\section*{How much of a Si/SiGe superlattice is left when the oxidation front gets there?}

I have a gate-all-around starting stack, alternating Si and SiGe with a period of 16~nm, and I oxidise it from the top with radicals at 700~$^\circ$C. The front moves normal to the layers. While it travels, Si and Ge interdiffuse in the part of the stack still waiting below.

I want the depth at which the layering has faded before the front arrives. I treated each layer as one well-mixed box and found that the contrast decays at the rate $16D/P^2$. A colleague's formula has $4\pi^2D/P^2$. What is the smallest model that gives the right number exactly, and does it still hold for square layers instead of a smooth profile?

\section*{Answer}

Use two basis functions instead of two boxes: a constant and one cosine. That model is closed under diffusion and gives $4\pi^2D/P^2$ exactly. The same factor holds for the fundamental of any periodic profile, including square layers.

\subsection*{Premises}

Let $x$ be the depth below the original surface, $u(x,t)$ the Ge fraction, and $s(t)$ the depth of semiconductor consumed, so $v=ds/dt$ is the consumption speed and not the growth speed of the oxide. The interdiffusivity $D$ is constant and the atomic density is uniform.

Ahead of the front the diffusion equation is linear, so split $u=u_b+u_p$. The background $u_b$ is the stack continued periodically and diffusing undisturbed. The part $u_p$ starts at zero and carries the response to the front, including Ge pile-up. Overlap with the pile-up is ignored: ``contrast'' means the amplitude of the fundamental of $u_b$ when the front arrives, divided by its initial value. ``Survival depth'' means the depth at which this ratio is $1/e$.

\subsection*{The two-function model}

With $k=2\pi/P$ and $x_0$ the centre of a Ge-rich layer, take
\begin{equation}
u_b(x,t)=\bar u+A(t)\cos k(x-x_0).
\end{equation}
Two derivatives of the cosine return the cosine times $-k^2$, and the constant gives zero. In the basis $\{1,\cos k(x-x_0)\}$ the diffusion equation $\partial_t u_b=D\,\partial_x^2u_b$ is therefore
\begin{equation}
\frac{d}{dt}\begin{pmatrix}\bar u\\ A\end{pmatrix}
=\begin{pmatrix}0&0\\0&-4\pi^2D/P^2\end{pmatrix}
\begin{pmatrix}\bar u\\ A\end{pmatrix}.
\end{equation}
Nothing was truncated. The mean stays fixed and
\begin{equation}
\frac{A(t)}{A(0)}=\exp\!\left(-\frac{4\pi^2Dt}{P^2}\right).
\end{equation}

The front enters through its arrival time at depth $s$. For constant speed, $t=s/v$, so
\begin{equation}
C_v(s)=\exp\!\left(-\frac{4\pi^2Ds}{vP^2}\right),\qquad
\ell_v=\frac{vP^2}{4\pi^2D}.
\end{equation}
For a parabolic front $s=2L\sqrt{Dt}$ with a dimensionless constant $L$, the arrival time is $t=s^2/(4L^2D)$, so
\begin{equation}
C_p(s)=\exp\!\left(-\frac{\pi^2s^2}{L^2P^2}\right),\qquad
\ell_p=\frac{LP}{\pi}.
\end{equation}
Here $\ell_v$ and $\ell_p$ are the two survival depths.

\subsection*{Why two boxes give 16}

Your boxes have width $P/2$, and each one exchanges Ge with a neighbour on both sides. With Ge fractions $u_1$ and $u_2$,
\begin{equation}
\frac{du_1}{dt}=\frac{2D}{(P/2)^2}(u_2-u_1)=\frac{8D}{P^2}(u_2-u_1),
\end{equation}
and the same with the labels exchanged. The difference $u_1-u_2$ then decays at $16D/P^2$, as you found.

For $N$ boxes per period, of width $a=P/N$, the second derivative becomes a second difference. Acting on the cosine, it gives
\begin{equation}
\frac{\cos k(x+a)+\cos k(x-a)-2\cos kx}{a^2}
=-\frac{4N^2}{P^2}\sin^2\!\left(\frac{\pi}{N}\right)\cos kx .
\end{equation}
The decay rate is $(4N^2D/P^2)\sin^2(\pi/N)$. It equals $16D/P^2$ at $N=2$ and tends to $4\pi^2D/P^2$ as $N\to\infty$. Your survival depth at constant speed is therefore too long by the factor $\pi^2/4=$ 2.47.

\subsection*{Square layers and the general statement}

For any periodic background, define the complex fundamental
\begin{equation}
a_1(t)=\frac{2}{P}\int_0^P u_b(x,t)\,e^{-ikx}\,dx .
\end{equation}
Its modulus is the amplitude, and in the two-function model $|a_1|=|A|$. Differentiate in time, insert the diffusion equation and integrate by parts twice. The boundary terms cancel by periodicity, which leaves
\begin{equation}
\frac{da_1}{dt}=-\frac{4\pi^2D}{P^2}\,a_1 .
\end{equation}
This is the equation for $A$ again, with no assumption about the shape. The other harmonics do not feed into it.

What the shape changes is the starting amplitude. For SiGe layers of Ge fraction $X$ and thickness $w$ between pure Si layers,
\begin{equation}
|a_1(0)|=\frac{2X}{\pi}\sin\!\left(\frac{\pi w}{P}\right).
\end{equation}

\subsection*{Numbers for your stack}

Take three periods, a total depth $s_b=$ 48~nm, with $X=$ 0.3 and equal layer thicknesses. For the model at 700~$^\circ$C I assume $D=$ 0.0001~\AA$^2$/s and a constant consumption speed $v=$ 0.005~nm/s. The results below belong to this model and rest on those two assumptions.

The constant-speed front reaches the base after 9600~s, and the survival depth is $\ell_v=$ 32.4~$\mu$m.

For a fair comparison, let the parabolic front reach the base at the same time. This requires $L^2=s_bv/(4D)$, or $L=$ 245, and then
\begin{equation}
\ell_p=\frac{LP}{\pi}=\sqrt{s_b\,\ell_v},
\end{equation}
which is 1.25~$\mu$m. The contrast lost on arrival is:

\begin{center}
\begin{tabular}{lcc}
\hline
Depth & Constant speed & Parabolic \\
\hline
$s_b/2$ & 0.0740\% & 0.0370\% \\
$s_b$ & 0.148\% & 0.148\% \\
\hline
\end{tabular}
\end{center}

The entries at the base agree because the arrival times agree. At half depth the parabolic front arrives in half the time of the constant-speed front, so its exponent is half as large.

Now compare the profiles at the base. A cosine stack running between Ge fractions 0 and $X$ starts with amplitude 0.1500 and arrives with 0.1498. The square stack has a fundamental of 0.1910, which becomes 0.1907. Both are multiplied by the same factor.

You can also turn the formula round. At the assumed speed, the survival depth equals the stack depth when
\begin{equation}
D_b=\frac{vP^2}{4\pi^2s_b},
\end{equation}
which is 0.0675~\AA$^2$/s, or 675 times the assumed $D$. With the assumed value, the front meets all three periods with less than one percent of their fundamental contrast lost.

The contrast left at the base when the front arrives is plotted against $D$, with $P=$ 16 nm, $s_b=$ 48 nm and constant $v=$ 0.005 nm/s held fixed. The assumed $D$ lies on the flat part of the curve, far below the drop around $D_b$. The two-box model puts the same drop at a $D$ that is too high by the factor 2.47.

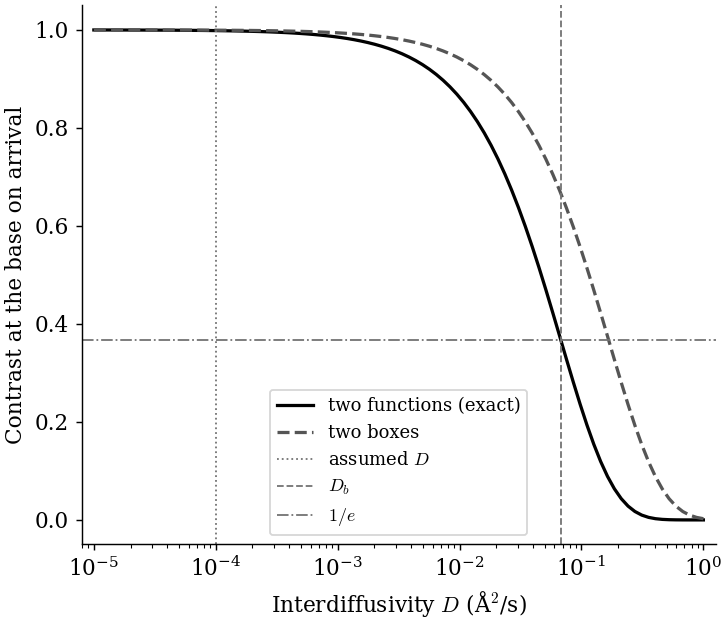

